# Repulsion of two coupled levels

Two energy levels that are coupled push each other apart. If their spacing is $G$ and the coupling energy is $c$, the lower level sinks by an amount $\delta$ that satisfies

$$\delta=\frac{c^2}{G+\delta}.$$

The unknown stands on both sides because the spacing that counts is measured from the level's final position. Second-order perturbation theory leaves $\delta$ out of the denominator and gives $c^2/G$.

The example is a model silicon film of width $L$ with impenetrable walls. The levels belong to holes (missing electrons): a "light-hole" level and, above it, a "split-off" level.

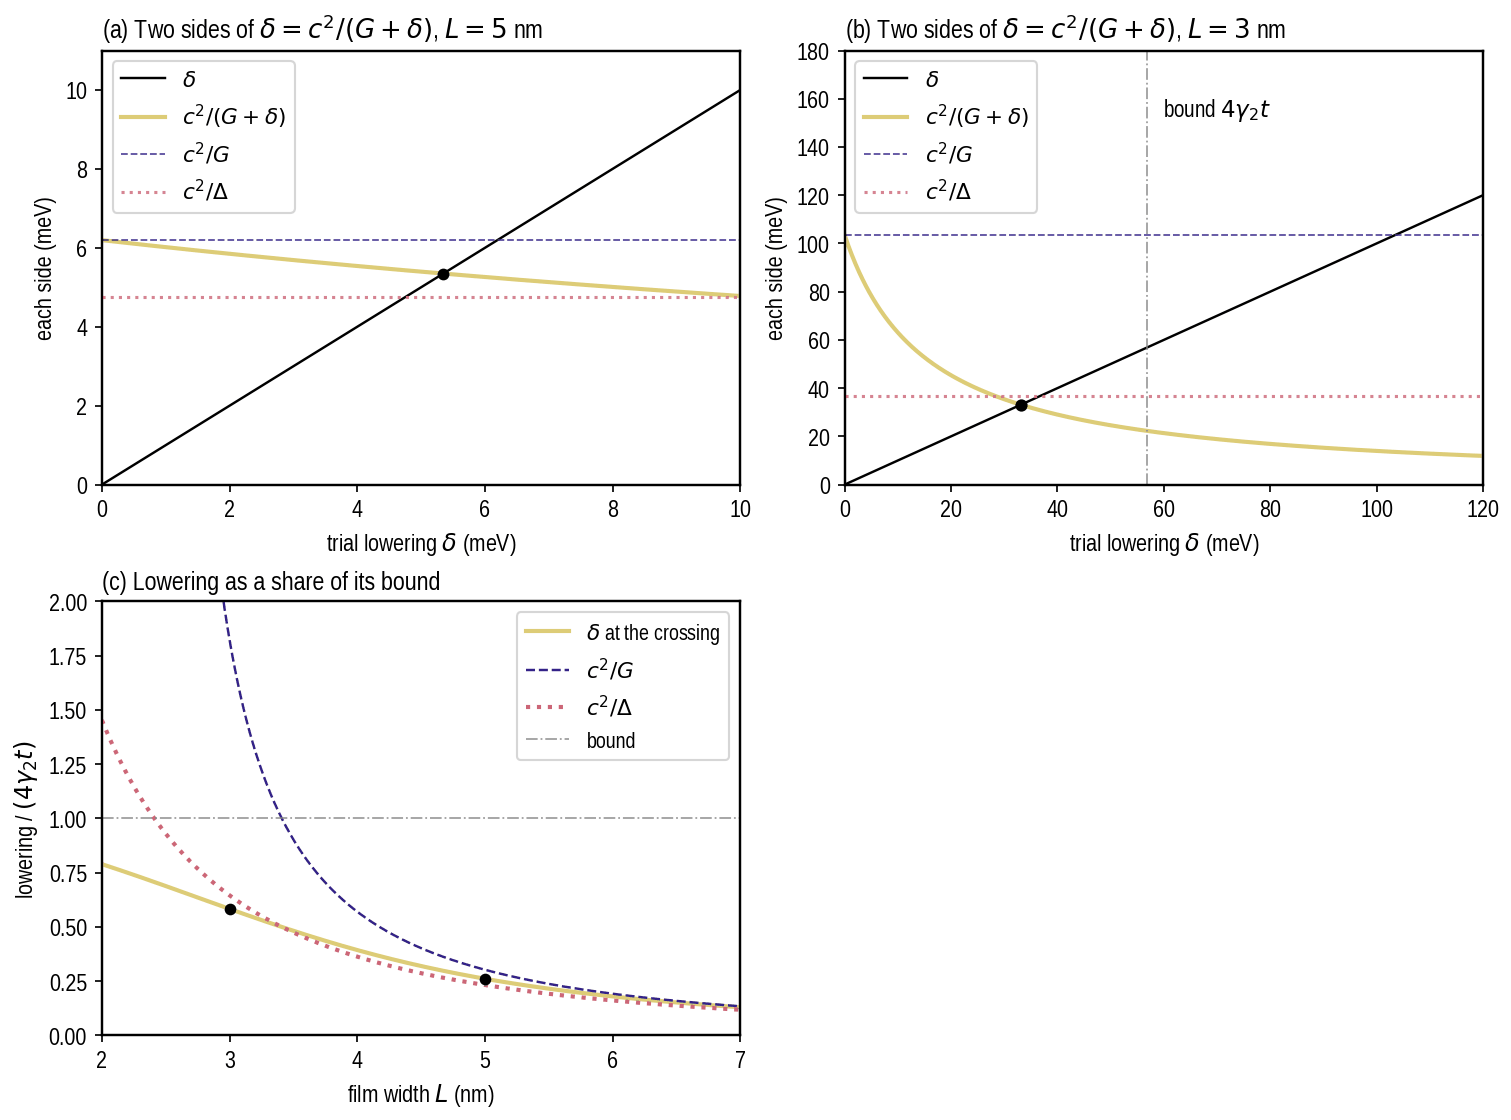

In (a) and (b) the solution is the black dot, where the straight line meets the yellow curve. The perturbation estimate is the curve's starting height, carried across as a dashed line. For 5 nm the curve has hardly dropped by the time it meets the line, and the estimate is only 16% too large. For 3 nm it plunges, and the estimate is about three times too large.

The plunge reveals the spacing. The yellow curve falls to half its starting height when $\delta=G$. In (b) this happens near 16 meV, so the final lowering, about 33 meV, is twice the original spacing. It cannot be neglected beside it.

Thinning the film does damage twice. The confinement energy $t$ grows as $1/L^2$, and with it the coupling, $c=2\sqrt2\,\gamma_2t$, where $\gamma_2=0.34$ is a number describing the valence band. Meanwhile the spacing shrinks, $G=\Delta-2\gamma_2t$, from its value $\Delta=44$ meV in bulk silicon.

There is also a ceiling. No hole level in this model can lie below the first "heavy-hole" level, so the lowering cannot exceed $4\gamma_2t$. In (b) the dashed estimate meets the black line well to the right of this bound, which exposes it as impossible without solving anything.

**A right answer for the wrong reason.** The dotted estimate $c^2/\Delta$ uses the bulk spacing, yet in (b) it lands close to the dot. The true denominator there is about $16+33=49$ meV, which happens to be near 44 meV.

In (c) the dotted and yellow curves even cross, near 3.4 nm, at a height of one half. The height is no accident. The estimate is exact when $G+\delta=\Delta$, which means $\delta=2\gamma_2t$, half the bound. At this width $\Delta=4\gamma_2t$, so $G=\Delta/2$, and the dashed estimate is exactly twice the true lowering: directly above the crossing, it passes through the bound. In still thinner films the dotted estimate breaks the bound too, below about 2.4 nm.

The lowerings themselves should not be taken as values for a real device. Oxide walls let the wave function leak in, which can reduce the lowering considerably.